# Intensity law for the radical-chain decomposition of iodonium salts

A photon absorbed by a diaryliodonium salt can yield more than one acid molecule if it starts a radical that reduces further salt and is renewed in doing so. When these radicals are lost in pairs, the acid yield per photon falls as the light gets brighter. Problems 1 to 4 derive this law, Problems 5 to 7 extend it to a whole exposure, and Problem 8 applies it to a model polymer film above its glass transition.

## Model and conventions

All concentrations are numbers per volume. $P$ is the concentration of the salt $\mathrm{Ar_2I^+X^-}$ (Ar is an aryl group, $\mathrm{X^-}$ the anion), and $A$ is that of the acid HX. The polymer carries alcohol units $\mathrm{Y_2CHOH}$, where Y stands for a carbon substituent. The radical $\mathrm{Y_2\dot{C}OH}$ is called the **carrier** and has concentration $R$. The number of photons absorbed by the salt per volume and time is $I_a$.

The model has five premises.

1. **Medium.** The polymer above its glass transition is treated as a uniform, isothermal liquid in which salt and radical sites mix. Reactions follow mass action, with rate constants that stay fixed during the exposure.
2. **Light step.** On average, an absorbed photon decomposes $\phi_0$ salt molecules directly, each giving one acid, and starts $\phi_i$ carriers. Both are net yields, counted after any recombination of the primary fragments. The yield $\phi_i$ counts single radicals.
3. **Propagation.** A carrier reduces the salt at the rate $k_pPR$ per volume, releasing one acid and one aryl radical. The alcohol is in excess, and the aryl radical is taken to abstract hydrogen from it instantly.
4. **Termination.** Two carriers combine or disproportionate at $k_tR^2$ events per volume and time. Each event removes two carriers, so carriers disappear at the rate $2k_tR^2$. The products are inert and include no acid.
5. **No other reactions.** Nothing else consumes salt, acid or carriers, except for a trap that is added where stated.

## Problem 1. The absorbed photon rate

Light of wavelength $\lambda$ and irradiance $E$ enters a film of thickness $d$. The salt is the sole absorber, with cross section $\sigma$, and there is no reflection. Find $I_a$ and a condition for it to be uniform through the film.

**Solution.** The photon energy is $\varepsilon=hc/\lambda$, with $h$ the Planck constant and $c$ the speed of light. The entering photon flux is $J=E/\varepsilon$. By the Beer–Lambert law the flux at depth $z$ is $Je^{-\sigma Pz}$, and its decrease per unit depth is the absorbed rate $\sigma PJe^{-\sigma Pz}$.

Since $1\ge e^{-\sigma Pz}\ge 1-\sigma Pd$, this rate differs from its surface value by a fraction of at most $\sigma Pd$. From here on the film is optically thin, $\sigma Pd\ll1$, and

$$I_a=\sigma PJ=\frac{\sigma PE}{\varepsilon}.\tag{1}$$

## Problem 2. The rate equations

Write the two propagation steps and their sum. Then find the rate equations for $R$, $A$ and $P$.

**Solution.** The reduction of the salt and the hydrogen abstraction are

$$\mathrm{Y_2\dot{C}OH+Ar_2I^+X^-\longrightarrow Y_2CO+HX+ArI+Ar^{\bullet}},$$

$$\mathrm{Ar^{\bullet}+Y_2CHOH\longrightarrow ArH+Y_2\dot{C}OH}.$$

Both radicals cancel in the sum:

$$\mathrm{Ar_2I^+X^-+Y_2CHOH\longrightarrow ArI+ArH+Y_2CO+HX}.$$

One cycle turns one salt molecule into one acid, oxidises one alcohol unit to a ketone, and returns the carrier. It uses no photon. Because the cycle leaves the number of carriers unchanged, $k_p$ does not appear in their balance:

$$\frac{dR}{dt}=\phi_iI_a-2k_tR^2.\tag{2}$$

The direct route and the cycle each make one acid per salt molecule consumed, so

$$\frac{dA}{dt}=-\frac{dP}{dt}=\phi_0I_a+k_pPR.\tag{3}$$

A film that starts with salt concentration $P_0$ and no acid therefore obeys $A+P=P_0$.

## Problem 3. The carrier concentration

The light is switched on at $t=0$, when $R=0$. Holding $I_a$ constant, find the steady carrier concentration and the time needed to approach it.

**Solution.** Setting the right side of (2) to zero gives the steady value

$$R_s=\sqrt{\frac{\phi_iI_a}{2k_t}}.\tag{4}$$

The mean lifetime of a carrier in this state is the concentration divided by the loss rate:

$$\tau=\frac{R_s}{2k_tR_s^2}=\frac{1}{2k_tR_s}=\frac{1}{\sqrt{2k_t\phi_iI_a}}.\tag{5}$$

With $y=R/R_s$, equation (2) becomes $dy/dt=(1-y^2)/\tau$. Separating the variables and using $y(0)=0$ gives $\operatorname{artanh}y=t/\tau$, that is,

$$R(t)=R_s\tanh(t/\tau).\tag{6}$$

The lifetime $\tau$ thus also sets the build-up time. Four times the absorbed rate gives twice as many carriers, each living half as long.

## Problem 4. The intensity law

Define the acid quantum yield as the ratio of rates $\phi_{\mathrm{acid}}=(dA/dt)/I_a$.

(a) Find it for steady carriers. (b) Obtain the same result by counting the cycles of one carrier. (c) Find the absorbed rate at which the two routes contribute equally, and the order of the acid formation rate in $I_a$ at fixed $P$.

**Solution.** (a) Insert (4) into (3):

$$\frac{dA}{dt}=\phi_0I_a+k_pP\sqrt{\frac{\phi_iI_a}{2k_t}}.$$

Division by $I_a$ gives the intensity law

$$\boxed{\;\phi_{\mathrm{acid}}=\phi_0+k_pP\sqrt{\frac{\phi_i}{2k_tI_a}}\;}\tag{7}$$

It holds under premises 1 to 5 when the carriers are at their steady concentration.

(b) A given carrier reacts with salt at the frequency $k_pP$ and is terminated at the frequency $1/\tau$. The probability that its next event is a cycle is therefore $p=k_pP\tau/(1+k_pP\tau)$. It completes $n$ cycles and then terminates with probability $p^n(1-p)$. The mean number of cycles, called the kinetic chain length, is

$$\nu=\sum_{n=0}^{\infty}n\,p^n(1-p)=\frac{p}{1-p}=k_pP\tau.\tag{8}$$

Each photon starts $\phi_i$ chains, so $\phi_{\mathrm{acid}}=\phi_0+\phi_i\nu$. With (5) this is again (7). The factor $I_a^{-1/2}$ is the intensity dependence of the carrier lifetime.

(c) Let $\beta$ be the ratio of chain acid to direct acid:

$$\beta=\frac{\phi_i\nu}{\phi_0}=\sqrt{\frac{I^*}{I_a}},\qquad I^*=\frac{\phi_ik_p^2P^2}{2k_t\phi_0^2}.\tag{9}$$

Then $\phi_{\mathrm{acid}}=\phi_0(1+\beta)$, and the two routes contribute equally at $I_a=I^*$. The acid formation rate is $\phi_0(I_a+\sqrt{I^*I_a})$, so its order in the light is

$$q=\frac{\partial\ln(dA/dt)}{\partial\ln I_a}=\frac{1+\beta/2}{1+\beta}.\tag{10}$$

The order goes from 1/2 for $I_a\ll I^*$ to 1 for $I_a\gg I^*$.

At fixed $P$, a plot of $\phi_{\mathrm{acid}}$ against $I_a^{-1/2}$ is a straight line with intercept $\phi_0$ and slope $k_pP\sqrt{\phi_i/(2k_t)}$. Steady yields thus determine the combination $k_p\sqrt{\phi_i/k_t}$ and cannot separate its three factors.

## Problem 5. Switching the light on and off

(a) Find the acid formed up to time $t$ after switching on, at constant $P$ and $I_a$. (b) State when $P$ may be held constant during the build-up. (c) The light is switched off when the concentrations are $R_1$ and $P_1$. Find the salt concentration after a dark time $t'$.

**Solution.** (a) Insert (6) into (3) and integrate. The integral of $\tanh(t/\tau)$ is $\tau\ln\cosh(t/\tau)$, so

$$A(t)=\phi_0I_at+k_pPR_s\,\tau\ln\cosh(t/\tau).\tag{11}$$

For any $w$ one has $\ln\cosh w=w-\ln2+\ln(1+e^{-2w})$. For $t\gg\tau$ the chain term therefore tends to $k_pPR_s(t-\tau\ln2)$. The chain produces acid as if it had started at its steady rate after a delay $\tau\ln2$.

(b) Define the direct photolysis frequency $a$ and the ratio $\kappa$ by

$$a=\phi_0\sigma J,\qquad \kappa=\frac{k_p}{2k_t}.$$

By (1) and (3), the salt is consumed in the steady state at the fractional rate $a+k_pR_s$. Equation (5) gives $R_s\tau=1/(2k_t)$, so the fraction used in one lifetime is $a\tau+\kappa$. The carriers settle before the salt concentration changes appreciably if

$$a\tau+\kappa\ll1.\tag{12}$$

The term $\kappa$ does not depend on the light. Condition (12) therefore requires $k_p\ll2k_t$ at any intensity.

(c) With $I_a=0$, equation (2) reads $d(1/R)/dt'=2k_t$. Hence $R=R_1/(1+t'/\tau_1)$, where $\tau_1=1/(2k_tR_1)$. Equation (3) becomes $d\ln P/dt'=-k_pR$, which integrates to

$$P=P_1\left(1+\frac{t'}{\tau_1}\right)^{-\kappa}.\tag{13}$$

The acid gained in the dark is $P_1-P$. A reading of the acid after an exposure thus depends on the waiting time.

## Problem 6. A trap for the carriers

The yield (7) grows without bound as $I_a\to0$. Add a trap of fixed concentration that removes carriers at the rate $k_sR$ and makes no acid. Find the steady yield, its low-intensity limit, and the range in which (7) is recovered.

**Solution.** The steady balance is now $\phi_iI_a=k_sR+2k_tR^2$, with the positive root

$$R=\frac{\sqrt{k_s^2+8k_t\phi_iI_a}-k_s}{4k_t}=R_s\left(\sqrt{1+s^2}-s\right),\qquad s=\frac{k_s\tau}{2}.$$

Here $R_s$, $\tau$ and $\nu$ keep their trap-free values (4), (5) and (8). Equation (3) then gives

$$\phi_{\mathrm{acid}}=\phi_0+\phi_i\nu\left(\sqrt{1+s^2}-s\right).\tag{14}$$

From (5), $s^2=I_s/I_a$ with $I_s=k_s^2/(8k_t\phi_i)$. For $I_a\gg I_s$ the bracket tends to 1 and (7) is recovered. For $I_a\ll I_s$ the bracket tends to $1/(2s)$, and the yield levels off at

$$\phi_{\max}=\phi_0+\frac{\phi_ik_pP}{k_s}.\tag{15}$$

In this limit the carrier lifetime is $1/k_s$, which the light does not affect. An acid formation rate of order 1/2 therefore requires $I_s\ll I_a\ll I^*$.

## Problem 7. The dose needed for a given conversion

Return to the trap-free film and expose it at constant irradiance. Let the salt be depleted, and let the carriers follow (4) at the current value of $I_a$.

(a) Find $P(t)$. (b) Find the dose $D=Et$ at which the conversion $A/P_0$ reaches $x$. (c) Estimate how far $R$ departs from (4).

**Solution.** (a) Put $u=\sqrt{P/P_0}$. By (1), $I_a$ is proportional to $u^2$, so $R_s$ is proportional to $u$. Let $\beta_0$ be the value of (9) at $P=P_0$. The ratio of chain rate to direct rate is $k_pR_s/a$, so $k_pR_s=a\beta_0u$. Equation (3) becomes $dP/dt=-aP(1+\beta_0u)$, or

$$\frac{du}{dt}=-\frac a2\,u\,(1+\beta_0u).$$

The reciprocal $v=1/u$ obeys the linear equation $dv/dt=(a/2)(v+\beta_0)$ with $v(0)=1$. Its solution is $v=(1+\beta_0)e^{at/2}-\beta_0$, and so

$$\frac{P}{P_0}=\left[(1+\beta_0)e^{at/2}-\beta_0\right]^{-2}.\tag{16}$$

(b) At conversion $x$, $v=(1-x)^{-1/2}$. Solving (16) for $t$ and using $E/a=\varepsilon/(\phi_0\sigma)$ gives

$$D_x=\frac{2\varepsilon}{\phi_0\sigma}\,\ln\frac{\beta_0+(1-x)^{-1/2}}{1+\beta_0}.\tag{17}$$

Without the chain, $\beta_0=0$ and the dose is

$$D_x^{\mathrm{dir}}=\frac{\varepsilon}{\phi_0\sigma}\ln\frac{1}{1-x}.\tag{18}$$

This does not depend on the irradiance, a property called reciprocity.

The chain breaks reciprocity. The argument of the logarithm in (17) equals $1+[(1-x)^{-1/2}-1]/(1+\beta_0)$, which falls as $\beta_0$ rises. Since $\beta_0\propto E^{-1/2}$, brighter light needs a larger dose, and (18) is the limit at high irradiance. For large $\beta_0$, expanding the logarithm gives $D_x\propto1/\beta_0\propto E^{1/2}$.

(c) Write $R=R_s+\delta$ in (2):

$$\frac{dR_s}{dt}+\frac{d\delta}{dt}=-4k_tR_s\delta-2k_t\delta^2.$$

To first order in the slow change of $R_s$, the terms $d\delta/dt$ and $\delta^2$ drop out, leaving $\delta/R_s=-(\tau/2)\,d\ln R_s/dt$. Because $R_s\propto\sqrt P$, we have $d\ln R_s/dt=-(a+k_pR_s)/2$. Therefore

$$\frac{\delta}{R_s}=\frac{a\tau+\kappa}{4},\tag{19}$$

where $\tau=\tau_0/u$ is the current lifetime and $\tau_0$ its value at $P=P_0$. Condition (12) thus also keeps the carriers near their steady value during depletion. Equations (16) and (17) require this condition up to the final conversion, together with an exposure time much longer than $\tau_0$.

## Problem 8. An alcohol-containing polymer above its glass transition

A film of thickness 100 nm is exposed at 248 nm. It consists of an alcohol-containing polymer with a dissolved iodonium salt, held at a fixed temperature above the glass transition. The parameters below are assumed, and all results are those of this model film.

| Assumed parameter | Value |
|---|---|
| Initial salt concentration $P_0$ | 5 × 10¹⁹ cm⁻³ |
| Absorption cross section $\sigma$ | 2 × 10⁻¹⁷ cm² |
| Direct yield $\phi_0$ | 0.3 |
| Carriers per photon $\phi_i$ | 0.1 |
| Propagation constant $k_p$ | 2 × 10⁻¹⁸ cm³/s |
| Termination constant $k_t$ | 10⁻¹⁶ cm³/s |

(a) Find the steady yield at $P=P_0$ and the dose for half conversion at 1, 10 and 100 mW/cm².

(b) Check the conditions used in the derivation.

(c) Find the conversion 60 s after the light is switched off at half conversion.

(d) At the lowest irradiance, find the effect of a trap with an assumed $k_s$ of 1 s⁻¹.

(e) In the trap-free film, let a higher mobility of the polymer raise the rate constants by an assumed factor $m$ = 10. Find the yield at the lowest irradiance if both $k_p$ and $k_t$ rise, and if $k_t$ alone rises.

**Solution.** (a) The photon energy is 5.00 eV. Equations (1), (4), (5), (8), (7), (9), (10) and (17) give, in that order, the rows of the table. All rows above the dose refer to $P=P_0$.

| Irradiance (mW/cm²) | 1 | 10 | 100 |
|---|---|---|---|
| $I_a$ (cm⁻³ s⁻¹) | 1.25 × 10¹⁸ | 1.25 × 10¹⁹ | 1.25 × 10²⁰ |
| $R_s$ (cm⁻³) | 2.50 × 10¹⁶ | 7.90 × 10¹⁶ | 2.50 × 10¹⁷ |
| $\tau_0$ (s) | 0.200 | 0.0633 | 0.0200 |
| $\nu$ | 20.0 | 6.33 | 2.00 |
| $\phi_{\mathrm{acid}}$ | 2.30 | 0.933 | 0.500 |
| $\beta_0$ | 6.67 | 2.11 | 0.667 |
| $q$ | 0.565 | 0.661 | 0.800 |
| $D_{1/2}$ (mJ/cm²) | 14.0 | 33.4 | 59.3 |
| Exposure time (s) | 14.0 | 3.34 | 0.593 |

At the lowest irradiance the yield exceeds one acid per absorbed photon. By (9) and (1), the two routes contribute equally at 44.5 mW/cm², so the direct route is the larger one in the last column. Without the chain, (18) gives 92.5 mJ/cm² at every irradiance. With it, the dose is smaller and changes by a factor of 4.22 across the table.

(b) The optical thickness is $\sigma P_0d$ = 0.010, so $I_a$ is uniform to within 1.0 %. The ratio $\kappa$ is 0.010. The remaining two measures are largest at the highest irradiance. There the departure (19) at half conversion is 0.78 %, and the delay $\tau_0\ln2$ is 2.3 % of the exposure time.

(c) At half conversion $P_1=P_0/2$, and the steady carrier concentration gives $\tau_1=\sqrt2\,\tau_0$. By (13), the conversion rises in the dark to 52.6 % after the exposure at the lowest irradiance and to 53.7 % after that at the highest. The brighter exposure leaves more carriers behind and so gains more acid.

(d) The trap gives $s$ = 0.10, and (14) lowers the yield from 2.30 to 2.11. The rate $I_s$ corresponds to an irradiance of 0.010 mW/cm², which lies below all three in the table. As the irradiance goes to zero, the yield approaches the limit (15), which is 10.3.

Over what range of irradiance does dimmer light give more acid per photon? The plot shows the steady yield of the model film at $P=P_0$, without a trap and with one of $k_s$ = 1 s⁻¹. Between $I_s$ at 0.010 mW/cm² and $I^*$ at 44.5 mW/cm² both yields depend strongly on the light; in brighter light they approach the direct yield $\phi_0$, and in dimmer light the trap levels the yield off at $\phi_{\max}$ while the trap-free yield keeps rising as $E^{-1/2}$.

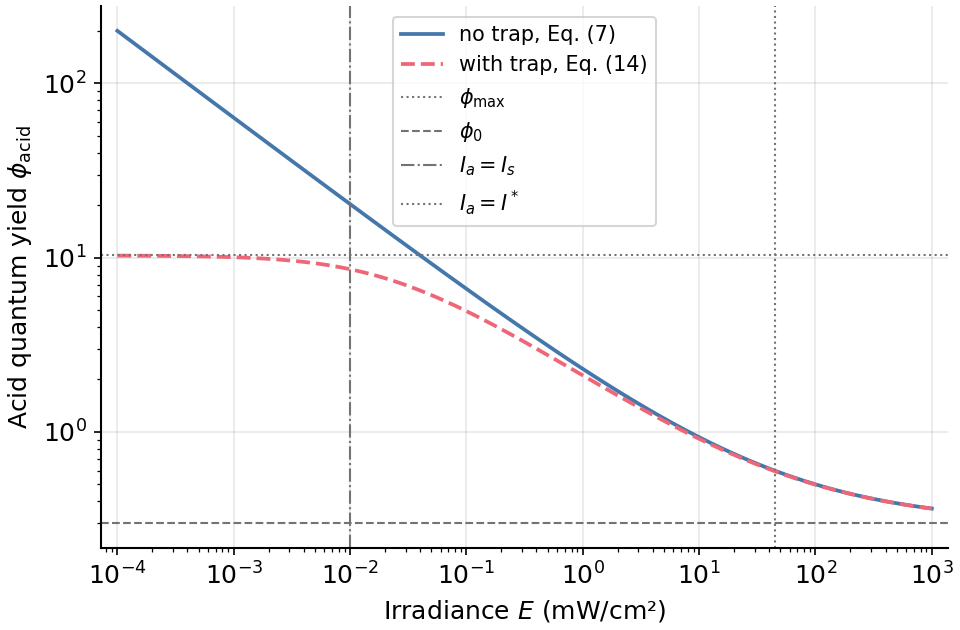

(e) The chain term in (7) is proportional to $k_p/\sqrt{k_t}$. If both constants are multiplied by $m$, it grows by $\sqrt m$, just as if the irradiance had been divided by $m$, and the yield becomes 6.63. If $k_t$ alone is multiplied by $m$, the chain term shrinks by $\sqrt m$ and the yield becomes 0.933. At fixed $\phi_0$, $\phi_i$, $P$ and $I_a$, a more mobile polymer therefore makes more acid per photon when $k_p$ rises by a larger factor than $\sqrt{k_t}$, and less when it rises by a smaller one.